\section*{The normalised stress--strain plot and a wrong reference volume}

A crystal is compressed hydrostatically at constant temperature. Pressure $P$ is positive in compression, $V$ is the volume, and $V_0$ is the volume at $P=0$. The isothermal bulk modulus is $K=-V(\partial P/\partial V)_T$. At $P=0$ it has the value $K_0>0$ and the pressure derivative $K_0'=(\partial K/\partial P)_T$. The Eulerian strain, counted positive in compression, and the normalised stress are
\begin{equation}
f=\tfrac12\left[\left(\frac{V_0}{V}\right)^{2/3}-1\right],\qquad
F=\frac{P}{3f(1+2f)^{5/2}} .
\label{def}
\end{equation}
The Helmholtz energy $A$ is assumed to have four continuous derivatives with respect to $f$ near $f=0$. At each \emph{Predict} mark, cover the lines below and write down your answer before reading on.

\subsection*{Problem 1. From volume to strain}
Express $V$ through $f$, and find $df/dV$ as a function of $f$.

\textbf{Solution.} Solving the definition for the volume gives
\begin{equation}
V=V_0(1+2f)^{-3/2}.
\label{vol}
\end{equation}

\emph{Predict: which sign must $df/dV$ have?}

Compression lowers $V$ and raises $f$, so the derivative is negative. Differentiating the definition,
\begin{equation}
\frac{df}{dV}=-\frac{1}{3V_0}\left(\frac{V_0}{V}\right)^{5/3}
=-\frac{(1+2f)^{5/2}}{3V_0}.
\label{dfdv}
\end{equation}
The power $5/2$ here is the one that stands in the denominator of $F$. The next problem shows why dividing by it is useful.

\subsection*{Problem 2. Why the plot starts as a straight line}
Expand $A$ in powers of $f$ and show that $F$ is linear in $f$ up to terms of order $f^2$.

\textbf{Solution.} \emph{Predict: which power of $f$ is missing from the expansion of $A$?}

The pressure is $P=-(\partial A/\partial V)_T=-(dA/df)(df/dV)$. It vanishes at $f=0$, so $dA/df$ vanishes there and the linear term is missing:
\begin{equation}
A=A_0+c_2f^2+c_3f^3+O(f^4).
\end{equation}
With equation (\ref{dfdv}) the pressure becomes
\begin{equation}
P=\frac{(1+2f)^{5/2}}{3V_0}\left[2c_2f+3c_3f^2+O(f^3)\right].
\end{equation}
Division by $3f(1+2f)^{5/2}$ removes the geometric factor and one power of $f$:
\begin{equation}
F=\frac{2c_2}{9V_0}+\frac{c_3}{3V_0}\,f+O(f^2).
\label{line}
\end{equation}
The quadratic energy coefficient sets the intercept, and the cubic one sets the slope.

\subsection*{Problem 3. What the intercept and slope mean}
Write $F=F_0+Sf+O(f^2)$. Find $F_0$ and $S$ in terms of $K_0$ and $K_0'$.

\textbf{Solution.} Equations (\ref{vol}) and (\ref{dfdv}) turn the definition of the bulk modulus into
\begin{equation}
K=-V\frac{df}{dV}\frac{dP}{df}=\frac{1+2f}{3}\,\frac{dP}{df}.
\label{kf}
\end{equation}
Since $(1+2f)^{5/2}=1+5f+O(f^2)$, the pressure is
\begin{equation}
P=3F_0f+(15F_0+3S)f^2+O(f^3).
\end{equation}
Inserting its derivative into equation (\ref{kf}) gives
\begin{equation}
K=F_0+(12F_0+2S)f+O(f^2).
\end{equation}

\emph{Predict: how do you get $K_0'$ from these two series?}

At $f=0$ the second series gives $K_0=F_0$. The derivative $K_0'$ is the ratio of $dK/df$ to $dP/df$ at $f=0$:
\begin{equation}
K_0'=\frac{12F_0+2S}{3F_0}=4+\frac{2S}{3K_0}.
\label{kprime}
\end{equation}
The plot therefore obeys
\begin{equation}
F=K_0+Sf+O(f^2),\qquad S=\tfrac32K_0(K_0'-4).
\label{main}
\end{equation}
The intercept is $K_0$, and the slope then yields $K_0'$. The line rises for $K_0'>4$, is level for $K_0'=4$ and falls for $K_0'<4$.

\subsection*{Problem 4. The strain seen with a wrong $V_0$}
Suppose that $P$ and $V$ are correct, but the analysis uses $\tilde V_0=V_0+\Delta V_0$ as the reference volume. Find the apparent strain $\tilde f$ that belongs to the true strain $f$.

\textbf{Solution.} \emph{Predict: what apparent strain does the uncompressed crystal have?}

It is not zero. Call it $\delta$:
\begin{equation}
1+2\delta=\left(\frac{\tilde V_0}{V_0}\right)^{2/3},\qquad
\delta=\frac{\Delta V_0}{3V_0}+O\!\left[\left(\frac{\Delta V_0}{V_0}\right)^2\right].
\label{delta}
\end{equation}
For a compressed crystal the ratios multiply, $(\tilde V_0/V)^{2/3}=(\tilde V_0/V_0)^{2/3}(V_0/V)^{2/3}$, so that
\begin{equation}
1+2\tilde f=(1+2\delta)(1+2f),\qquad \tilde f=\delta+(1+2\delta)f.
\label{shift}
\end{equation}
The shift is $\tilde f-f=\delta(1+2f)$. To lowest order in the strain and in the error it is $\Delta V_0/(3V_0)$, the same for each data point. An overestimated $V_0$ moves the points to the right, and an underestimated one moves them to the left.

\subsection*{Problem 5. The signature in the plot}
Find the apparent normalised stress $\tilde F=P/[3\tilde f(1+2\tilde f)^{5/2}]$ and its behaviour at small $\tilde f$.

\textbf{Solution.} The pressure is unchanged, hence
\begin{equation}
\tilde F=F(f)\,\frac{f}{\tilde f}\left(\frac{1+2f}{1+2\tilde f}\right)^{5/2}.
\end{equation}
Equation (\ref{shift}) supplies $f=(\tilde f-\delta)/(1+2\delta)$, and therefore
\begin{equation}
\tilde F=\frac{F(f)}{(1+2\delta)^{7/2}}\left(1-\frac{\delta}{\tilde f}\right).
\label{closed}
\end{equation}

\emph{Predict: which of the two factors bends the plot most strongly near the origin?}

The first denominator is the same for all points. The bracket depends on $\tilde f$ and has a pole at $\tilde f=0$. For a true line $F=K_0+Sf$, expansion to first order in $\delta$ at fixed $\tilde f\neq0$ gives
\begin{equation}
\tilde F\approx K_0+S\tilde f-\frac{K_0\delta}{\tilde f}
-\delta\,(7K_0+2S+9S\tilde f).
\label{first}
\end{equation}
The last term stays finite as $\tilde f\to0$. The departure from the true line is thus dominated at small $\tilde f$ by
\begin{equation}
-\frac{K_0\delta}{\tilde f}\approx-\frac{K_0\,\Delta V_0}{3V_0\,\tilde f}.
\label{sig}
\end{equation}

\emph{Predict: can measurements at $P\ge0$ reach the pole?}

That depends on the sign of the error.

\begin{itemize}
\item \emph{$V_0$ too large, $\delta>0$.} The data begin at $\tilde f=\delta$, where the bracket in equation (\ref{closed}) is zero. The plot bends downwards towards low strain and ends at $\tilde F=0$. The pole lies at $V=\tilde V_0>V_0$, outside the compressed range.
\item \emph{$V_0$ too small, $\delta<0$.} The data begin at $\tilde f=\delta<0$ and cross $\tilde f=0$ when the crystal has been compressed to $V=\tilde V_0$. As $\tilde f$ falls to zero from above, $\tilde F$ grows without bound. At still lower positive pressures $\tilde f$ and $\tilde F$ are negative.
\end{itemize}

The divergence thus belongs to the apparent strain. As the true strain goes to zero at fixed $\delta\neq0$, $\tilde F$ goes to zero.

\subsection*{Problem 6. What a straight line makes of the error}
A line is drawn through two apparent points at $0<\tilde f_1<\tilde f_2$. Keep the term (\ref{sig}) as the sole error. By how much do the intercept, the slope and the inferred $K_0'$ change?

\textbf{Solution.} \emph{Predict: for $\delta>0$, does the slope go up or down?}

The point at lower strain is pulled down further, so the slope goes up. The line through the values $-K_0\delta/\tilde f_1$ and $-K_0\delta/\tilde f_2$ has
\begin{equation}
\Delta S=\frac{K_0\delta}{\tilde f_1\tilde f_2},\qquad
\Delta K_0=-K_0\delta\left(\frac1{\tilde f_1}+\frac1{\tilde f_2}\right).
\label{bias}
\end{equation}
Both changes enter equation (\ref{kprime}). To first order in $\delta$,
\begin{equation}
\Delta K_0'=\frac{2}{3}\left(\frac{\Delta S}{K_0}-\frac{S\,\Delta K_0}{K_0^2}\right)
=\frac{2\delta}{3\tilde f_1\tilde f_2}
\left[1+\tfrac32(K_0'-4)(\tilde f_1+\tilde f_2)\right].
\label{kpbias}
\end{equation}
When the square bracket is positive, an overestimated $V_0$ gives a $K_0$ that is too small together with a $K_0'$ that is too large. An underestimated $V_0$ reverses both signs. If both strains are halved, $\Delta K_0$ doubles and $\Delta S$ becomes four times as large.

\subsection*{Problem 7. Recovering the reference volume}
Let the true plot be the line $F=K_0+Sf$. Find a quantity that can be computed from $P$, $V$ and $\tilde V_0$, has no pole, and reveals $\delta$.

\textbf{Solution.} \emph{Predict: by what should $\tilde F$ be multiplied to remove the pole?}

Multiply by $\tilde f$. The product $G=\tilde f\tilde F$ is
\begin{equation}
G=\frac{P}{3(1+2\tilde f)^{5/2}}
=\frac{\tilde f-\delta}{(1+2\delta)^{7/2}}
\left[K_0+S\,\frac{\tilde f-\delta}{1+2\delta}\right].
\label{g}
\end{equation}
This is a polynomial in $\tilde f$ of degree two at most, so three points at different strains determine it. One root is $\tilde f=\delta$. There the slope of $G$ is $K_0(1+2\delta)^{-7/2}$, which is positive. If $S\neq0$ there is a second root, and a parabola crosses its two separate roots with opposite slopes. The wanted root is therefore the one at which $G$ rises. The corrected volume follows from equation (\ref{delta}):
\begin{equation}
V_0=\tilde V_0(1+2\delta)^{-3/2}.
\label{repair}
\end{equation}

\subsection*{Problem 8. Zirconium silicate with a small error in $V_0$}
Take a model crystal of ZrSiO$_4$ in the zircon form, with an assumed $K_0$ of 230 GPa and an assumed $K_0'$ of 5. Its true plot is assumed to be the line $F=K_0+Sf$. The reference volume is wrong by 0.1\%, once too large and once too small. Find the apparent plots at 1, 5 and 10 GPa, the line through the two upper points, and the corrected $V_0$.

\textbf{Solution.}

\emph{Step 1: the shift.} Equation (\ref{delta}) gives $10^3\delta=$ 0.3333 for the volume that is too large and -0.3334 for the one that is too small.

\emph{Step 2: the points.} At each pressure the true strain solves
\begin{equation}
P=3K_0f(1+2f)^{5/2}\left[1+\tfrac32(K_0'-4)f\right].
\label{solve}
\end{equation}
This fixes $V/V_0$. The wrong reference volume then gives $\tilde f$ and $\tilde F$. Subscripts $+$ and $-$ mark a $\tilde V_0$ that is too large and too small; pressures and normalised stresses are in GPa.

\begin{center}
\begin{tabular}{ccccccc}
$P$ & $10^3f$ & $F$ & $10^3\tilde f_+$ & $\tilde F_+$ & $10^3\tilde f_-$ & $\tilde F_-$\\
\hline
1 & 1.436 & 230.5 & 1.770 & 186.7 & 1.101 & 301.0\\
5 & 6.929 & 232.4 & 7.267 & 221.2 & 6.591 & 244.7\\
10 & 13.306 & 234.6 & 13.648 & 228.3 & 12.964 & 241.2
\end{tabular}
\end{center}

With $V_0$ too large, $\tilde F$ lies below $F$ by 19\% at the lowest pressure and by 2.7\% at the highest. With $V_0$ too small, it lies above $F$ by 31\% and 2.8\%. The points fan out towards low strain, as equation (\ref{sig}) requires. In the second case the pole is met at 0.231 GPa, the pressure that compresses the crystal to $\tilde V_0$.

Towards low strain the two apparent plots bend away from the true line in opposite directions, downwards for a $V_0$ that is too large and upwards for one that is too small. The curves show $\tilde F$ against $\tilde f$ for a reference volume wrong by 0.1\% either way, together with the true line $F=K_0+Sf$, all with $K_0=$ 230 GPa and $K_0'=$ 5.

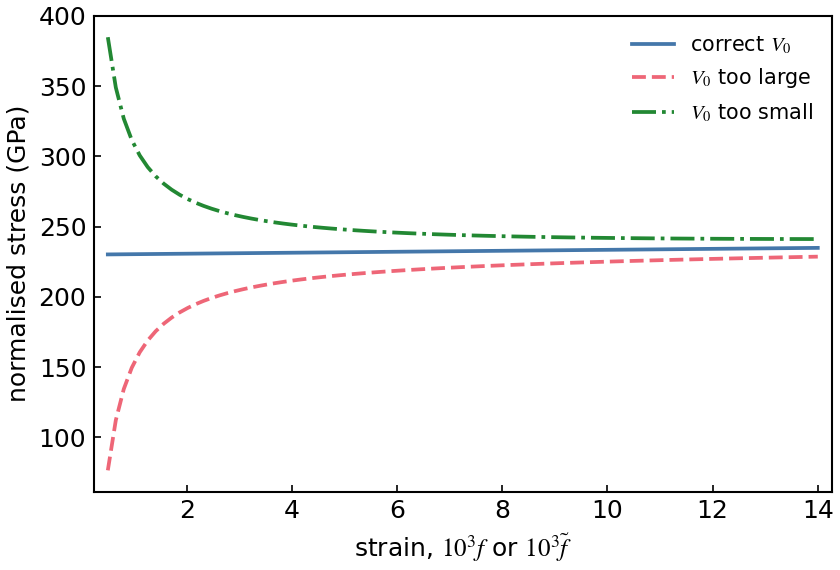

\emph{Step 3: the straight line.} \emph{Predict: which error turns the rising line into a falling one?}

The true slope is 345.0 GPa. The lines through the points at 5 and 10 GPa give:

\begin{center}
\begin{tabular}{lccc}
reference volume & intercept (GPa) & slope (GPa) & inferred $K_0'$\\
\hline
correct & 230 & 345.0 & 5\\
too large & 213.1 & 1114.6 & 7.49\\
too small & 248.4 & -553.9 & 2.51
\end{tabular}
\end{center}

The underestimated volume reverses the slope. For the overestimated volume, equation (\ref{bias}) predicts an intercept change of -16.2 GPa; the full calculation gives -16.9 GPa. The difference comes from the finite terms in equation (\ref{first}) and from higher orders in $\delta$.

\emph{Step 4: the repair.} Take the three points with the overestimated volume, form $G$ from equation (\ref{g}), and pass a parabola through them. Its rising root is $10^3\tilde f=$ 0.3333, the value of $10^3\delta$ found in Step 1. Equation (\ref{repair}) then lowers $\tilde V_0$ to the true $V_0$. With this volume the three points return to the line $F=K_0+Sf$, whose intercept and slope yield the assumed $K_0$ and $K_0'$ of the model.